\section*{Dulong--Petit and Neumann--Kopp from equipartition}

A harmonic crystal with $r$ atoms per formula unit has, in the classical limit, the molar heat capacity $3rR$. Masses and force constants drop out of this limit and enter with the first quantum correction. This page derives both terms twice, first in phase space without finding any normal mode, then from the quantum levels of the modes. It closes with a model silicate gate dielectric in which half of the modes are frozen.

\section{Result and conventions}

The crystal has $N$ atoms, each bound to its own site, and its volume is fixed. The index $i$ runs over the $3N$ Cartesian components of the displacements, and $m_i$ is the mass of the atom to which component $i$ belongs. We use mass-weighted coordinates: $u_i$ is $\sqrt{m_i}$ times the displacement, and $p_i$ is the ordinary momentum divided by $\sqrt{m_i}$. With energies counted from the static equilibrium, the Hamiltonian is
\begin{equation}
H=\tfrac12\sum_i p_i^2+V,\qquad
V=\tfrac12\sum_{ij}D_{ij}u_iu_j,\qquad
D_{ij}=\frac{\Phi_{ij}}{\sqrt{m_im_j}} .
\label{eq:H}
\end{equation}
Here $\Phi$ is the symmetric matrix of force constants and $D$ is the dynamical matrix. Both are independent of temperature. We take $D$ to be positive definite, which requires a tether that stops the crystal from moving as a whole. Section~\ref{sec:assume} removes the tether.

The eigenvalues of $D$ are the squared angular frequencies $\omega_s^2$, with $s=1,\dots,3N$. We write $\beta=1/kT$ and $x_s=\hbar\omega_s/kT$. Angle brackets denote a classical thermal average, and an overline denotes the mean over all modes:
\begin{equation}
\overline{x^2}=\frac{1}{3N}\sum_s x_s^2
=\frac{\hbar^2\,\mathrm{tr}D}{3N(kT)^2},\qquad
\mathrm{tr}D=\sum_i\frac{\Phi_{ii}}{m_i}.
\label{eq:mean}
\end{equation}
The second form follows because a trace is the sum of the eigenvalues. The result to be derived, per mole of formula units, is
\begin{equation}
C_V=3rR\left[1-\frac{\overline{x^2}}{12}+\dots\right],
\label{eq:result}
\end{equation}
where the dots stand for terms of fourth and higher order in $\hbar$. The leading term is the Dulong--Petit law. Since it assigns $3R$ to each mole of atoms, whatever the element, it also contains the Neumann--Kopp rule: the heat capacity of the compound is the sum of those of its elements, each taken as a classical harmonic crystal at fixed volume.

\section{Route A: phase space}

\subsection{The leading term by scaling}

The classical partition function of atoms bound to distinct sites is
\begin{equation}
Z_{\rm cl}(\beta)=\int\frac{d^{3N}u\,d^{3N}p}{(2\pi\hbar)^{3N}}\;e^{-\beta H(u,p)} .
\end{equation}
Substitute $u=\beta^{-1/2}u'$ and $p=\beta^{-1/2}p'$. Because $H$ is quadratic in all its variables, $\beta H(u,p)=H(u',p')$. The exponent no longer contains $\beta$. Each of the $6N$ differentials supplies a factor $\beta^{-1/2}$, so
\begin{equation}
Z_{\rm cl}(\beta)=\beta^{-3N}Z_{\rm cl}(1),\qquad
U=-\frac{\partial\ln Z_{\rm cl}}{\partial\beta}=\frac{3N}{\beta}=3NkT .
\label{eq:scaling}
\end{equation}
Here $Z_{\rm cl}(1)$ means the integral with the numerical value of $\beta$ set to one in a chosen system of units. All masses and force constants sit in this factor. It does not depend on temperature, and the derivative of the logarithm removes it. Hence $C_V=3Nk$, and $N=rN_{\rm A}$ gives $3rR$.

\subsection{The share of each atom}

The total alone does not say how the energy is divided among the elements. Integration by parts does. The boundary terms vanish because $V$ grows in every direction, and
\begin{equation}
\left\langle u_i\frac{\partial V}{\partial u_i}\right\rangle
=-\frac1\beta\,
\frac{\int u_i\,\partial_i e^{-\beta V}\,d^{3N}u}{\int e^{-\beta V}\,d^{3N}u}
=\frac1\beta .
\label{eq:virial}
\end{equation}
For a quadratic $V$, Euler's theorem on homogeneous functions gives $V=\frac12\sum_i u_i\,\partial_iV$. We can therefore assign to component $i$ the energy
\begin{equation}
e_i=\tfrac12p_i^2+\tfrac12u_i\frac{\partial V}{\partial u_i},\qquad
\sum_i e_i=H,\qquad \langle e_i\rangle=\tfrac12kT+\tfrac12kT=kT .
\end{equation}
An atom has three components and holds $3kT$, whether its neighbours are of its own kind or not and whether its bonds are stiff or soft. In this division of the energy, the Neumann--Kopp rule holds atom by atom.

\subsection{The first quantum term}

The quantum partition function is the trace of $e^{-\beta H}$, and plane waves are a convenient set in which to take it:
\begin{equation}
Z=\int\frac{d^{3N}u\,d^{3N}p}{(2\pi\hbar)^{3N}}\;
e^{-ip\cdot u/\hbar}\,e^{-\beta \hat H}\,e^{ip\cdot u/\hbar} .
\end{equation}
Define $w(\beta,u,p)$ by $e^{-\beta\hat H}e^{ip\cdot u/\hbar}=e^{ip\cdot u/\hbar}e^{-\beta H(u,p)}w$, with $w=1$ at $\beta=0$. Then $Z=Z_{\rm cl}\langle w\rangle$. The left side obeys $\partial_\beta\psi=\frac12\hbar^2\nabla^2\psi-V\psi$. When the Laplacian acts on the plane wave, it produces the kinetic term $-\frac12p^2$, which cancels against the one from $e^{-\beta H}$. What remains is
\begin{equation}
\frac{\partial w}{\partial\beta}
=e^{\beta V}\left(i\hbar\,p\cdot\nabla+\tfrac12\hbar^2\nabla^2\right)e^{-\beta V}w .
\label{eq:bloch}
\end{equation}
Insert $w=1+\hbar w_1+\hbar^2w_2+\dots$ and collect powers of $\hbar$. The first order reads $\partial_\beta w_1=-i\beta\,p\cdot\nabla V$, so
\begin{equation}
w_1=-\tfrac{i}{2}\beta^2\,p\cdot\nabla V .
\end{equation}
The second order reads
\begin{equation}
\frac{\partial w_2}{\partial\beta}
=i\,p\cdot\nabla w_1-i\beta\,(p\cdot\nabla V)\,w_1
+\tfrac12\left(\beta^2|\nabla V|^2-\beta\,\mathrm{tr}D\right),
\end{equation}
where $\nabla^2V=\mathrm{tr}D$ was used. Inserting $w_1$ and integrating from zero gives
\begin{equation}
w_2=\frac{\beta^3}{6}\,p\cdot Dp-\frac{\beta^4}{8}(p\cdot\nabla V)^2
+\frac{\beta^3}{6}|\nabla V|^2-\frac{\beta^2}{4}\mathrm{tr}D .
\label{eq:w2}
\end{equation}
Now average. In Eq.~(\ref{eq:bloch}) a single power of $\hbar$ comes with one factor $p$, and $\hbar^2$ comes with none. Odd orders of $w$ are therefore odd in $p$ and average to zero. For the second order we need $\langle p_ip_j\rangle=\delta_{ij}/\beta$ and, by the same integration by parts as before, $\langle|\nabla V|^2\rangle=\mathrm{tr}D/\beta$. The four terms of Eq.~(\ref{eq:w2}) contribute in turn
\begin{equation}
\langle w_2\rangle=\left(\frac16-\frac18+\frac16-\frac14\right)\beta^2\,\mathrm{tr}D
=-\frac{\beta^2}{24}\,\mathrm{tr}D .
\label{eq:w2av}
\end{equation}
Thus $\ln Z=\ln Z_{\rm cl}-\hbar^2\beta^2\,\mathrm{tr}D/24+\dots$. Differentiating with respect to $\beta$, and then with respect to $T$, gives
\begin{equation}
U=3NkT+\frac{\hbar^2\,\mathrm{tr}D}{12\,kT}+\dots,\qquad
C_V=3Nk-\frac{\hbar^2\,\mathrm{tr}D}{12\,kT^2}+\dots
\label{eq:CA}
\end{equation}
With Eq.~(\ref{eq:mean}) and $N=rN_{\rm A}$ this is Eq.~(\ref{eq:result}).

\section{Route B: quantum levels of the normal modes}

\subsection{Separation into modes}

Route B starts again from Eq.~(\ref{eq:H}) and uses nothing from Route A. A real symmetric matrix is diagonalised by an orthogonal matrix $O$, so that $O^{\rm T}DO$ is diagonal with entries $\omega_s^2>0$. Set $Q=O^{\rm T}u$ and $P=O^{\rm T}p$. Then
\begin{equation}
H=\sum_s\tfrac12\left(P_s^2+\omega_s^2Q_s^2\right),\qquad
[Q_s,P_t]=i\hbar\sum_iO_{is}O_{it}=i\hbar\,\delta_{st} .
\end{equation}
The crystal is a set of $3N$ independent oscillators with the levels $(n+\frac12)\hbar\omega_s$, $n=0,1,2,\dots$

\subsection{Heat capacity of one mode}

The partition function of one mode is a geometric series:
\begin{equation}
z=\sum_{n=0}^{\infty}e^{-(n+1/2)x}=\frac{1}{2\sinh(x/2)},\qquad x=\frac{\hbar\omega}{kT}.
\label{eq:z}
\end{equation}
The mean energy is $-\partial\ln z/\partial\beta=\frac12\hbar\omega\coth(x/2)$. Its temperature derivative is
\begin{equation}
c(x)=k\,f(x),\qquad f(x)=\left[\frac{x/2}{\sinh(x/2)}\right]^2 .
\label{eq:f}
\end{equation}

\subsection{High temperature and the sum over modes}

Put $y=x/2$. From $\sinh y=y(1+y^2/6+\dots)$ follows $(y/\sinh y)^2=1-y^2/3+\dots$, that is,
\begin{equation}
f(x)=1-\frac{x^2}{12}+O(x^4).
\label{eq:fexp}
\end{equation}
Summing over the modes gives
\begin{equation}
C_V=k\sum_sf(x_s)=3Nk\left[1-\frac{\overline{x^2}}{12}+\dots\right],
\end{equation}
and $N=rN_{\rm A}$ again yields Eq.~(\ref{eq:result}). As $T$ grows, every $x_s$ tends to zero and every mode contributes $k$. The number of modes is three times the number of atoms, whichever crystal the atoms form. A mole of the compound therefore has the same leading heat capacity as the separate elemental crystals that contain its atoms, which is the Neumann--Kopp rule.

Equation~(\ref{eq:f}) also fixes the sign of the deviation beyond the first term. Since $\sinh y>y$ for $y>0$, each $f(x_s)$ is below one, and $C_V$ lies below $3rR$ at every finite temperature.

\subsection{How far the compound departs from the sum}

The trace in Eq.~(\ref{eq:mean}) turns the first shortfall into a statement about single atoms. Pair each atom of the compound with an atom of equal mass in the crystal of its element. To order $\hbar^2$,
\begin{equation}
C_V^{\rm comp}-\sum C_V^{\rm elem}
=-\frac{\hbar^2}{12\,kT^2}\sum_i\frac{\Phi_{ii}^{\rm comp}-\Phi_{ii}^{\rm elem}}{m_i} .
\end{equation}
The constant $\Phi_{ii}$ measures the force that pulls an atom back when it alone is displaced. If this force is stiffer in the compound for every component, the compound lies below the Neumann--Kopp sum at this order. A given change of $\Phi_{ii}$ counts more for a lighter atom.

\section{What each route assumes}
\label{sec:assume}

Both routes share four premises.
\begin{itemize}
\item The potential is quadratic, and its force constants do not change with temperature. The result therefore concerns $C_V$ of the vibrations at fixed volume.
\item Each atom stays at its own site, so exchange of identical atoms plays no part.
\item The elements in the Neumann--Kopp sum are themselves harmonic crystals in the classical limit.
\item $D$ is positive definite.
\end{itemize}

The tether behind the last premise can be dropped from the leading term. Take periodic boundary conditions, under which the crystal cannot rotate as a whole, and let the three uniform translations be the only motions without restoring force. The scaling argument then counts $6N-3$ quadratic variables, and the classical heat capacity is $(6N-3)k/2$. Per atom this tends to $3k$ as $N\to\infty$.

\textbf{Route A} assumes classical statistics for the leading term. Its scaling step needs nothing about $H$ except that it is a positive-definite quadratic form, so products of coordinates and momenta would be allowed there. A quartic term in $V$ would break the step, because $\beta u^4$ becomes $u'^4/\beta$ and the integral keeps a dependence on $\beta$. The quantum term uses the separated form of Eq.~(\ref{eq:H}) and an expansion in $\hbar$. No frequency has to be known: the diagonal force constants and the masses suffice.

\textbf{Route B} assumes the separated form from the start, together with the oscillator levels. The classical limit is an outcome here and not a premise. Equation~(\ref{eq:f}) holds at any temperature. The power series of $f$ converges for $x<2\pi$, since the nearest zeros of $\sinh(x/2)$ that are not cancelled by the numerator lie at $x=\pm2\pi i$. For a mode with larger $x$ this power series diverges and cannot be used.

\section{Model silicate gate dielectric with frozen internal modes}

Consider a model crystal of composition HfSiO$_4$, with $r=6$ and hence $3r=18$ modes per formula unit. The elemental sum is $3R$ for Hf, $3R$ for Si and $12R$ for four O, in total $18R$, or 149.7 J\,mol$^{-1}$\,K$^{-1}$.

We assume that each SiO$_4$ group is a stiff, non-linear unit. Its five atoms have $15$ degrees of freedom, of which three are translations and three are librations of the whole group. The remaining nine are internal. With the three translations of Hf, nine external modes face nine internal ones. We assume one quantum for each set: $\hbar\omega_{\rm ext}=$ 10 meV and $\hbar\omega_{\rm int}=$ 130 meV. Equation~(\ref{eq:f}) then gives
\begin{equation}
C_V=9R\,f(x_{\rm ext})+9R\,f(x_{\rm int}) .
\label{eq:model}
\end{equation}

\begin{center}
\begin{tabular}{rrrrr}
$T$ (K) & $x_{\rm ext}$ & $x_{\rm int}$ & $C_V$ (J\,mol$^{-1}$\,K$^{-1}$) & $C_V/18R$\\
\hline
150 & 0.774 & 10.1 & 71.5 & 0.478\\
600 & 0.193 & 2.51 & 120 & 0.801\\
1500 & 0.0774 & 1.01 & 144 & 0.960
\end{tabular}
\end{center}

\textbf{Frozen regime.} For large $x$, $f(x)$ approaches $x^2e^{-x}$ and vanishes. At 150 K the internal modes contribute 0.325 J\,mol$^{-1}$\,K$^{-1}$, and the heat capacity is less than half of the elemental sum. Equipartition still applies to the nine external modes, with the mean square taken over these alone:
\begin{equation}
C_V\approx 9R\left[1-\frac{x_{\rm ext}^2}{12}\right].
\end{equation}
This gives 71.1 J\,mol$^{-1}$\,K$^{-1}$, within one per cent of the value from Eq.~(\ref{eq:model}). Putting all $18$ modes into Eq.~(\ref{eq:result}) and stopping at the first shortfall would give −485 J\,mol$^{-1}$\,K$^{-1}$. This negative value has no meaning, because $x_{\rm int}$ exceeds $2\pi$ and the series does not converge.

Route A reaches the same plateau if $D$ has no elements between external and internal coordinates. The partition function is then a product. The internal factor reduces to its ground state, whose energy is constant and adds no heat capacity. The scaling argument for the $18$ external coordinates and momenta per formula unit gives $9R$.

\textbf{Classical regime.} At 1500 K both values of $x$ lie below $2\pi$, and Eq.~(\ref{eq:result}) applies to all modes. It gives 143 J\,mol$^{-1}$\,K$^{-1}$, within half a per cent of the table. The model has then recovered more than nine tenths of the Neumann--Kopp sum.

How does the heat capacity pass from the frozen regime to the full elemental sum? The plot shows $C_V$ from Eq.~(\ref{eq:model}) and the shares of the two sets of modes against temperature, with the quanta fixed at $\hbar\omega_{\rm ext}=$ 10 meV and $\hbar\omega_{\rm int}=$ 130 meV. The external share levels off towards $9R$ while the internal share is still small, so the total forms a shoulder near $9R$ before the internal modes lift it towards $18R$.

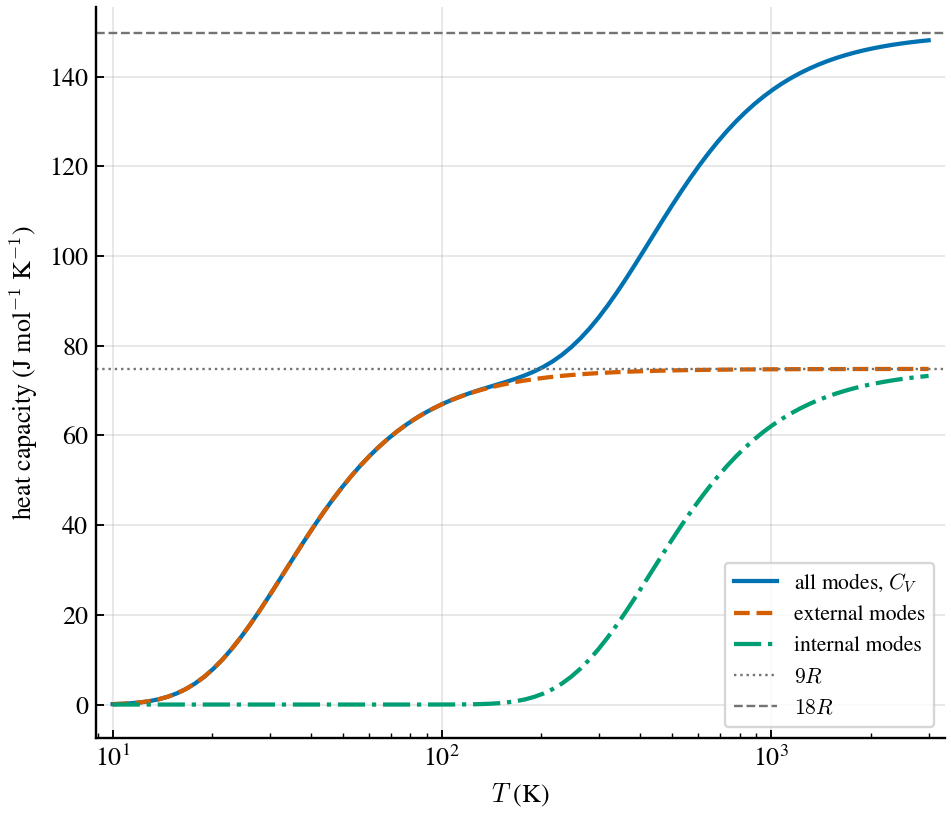

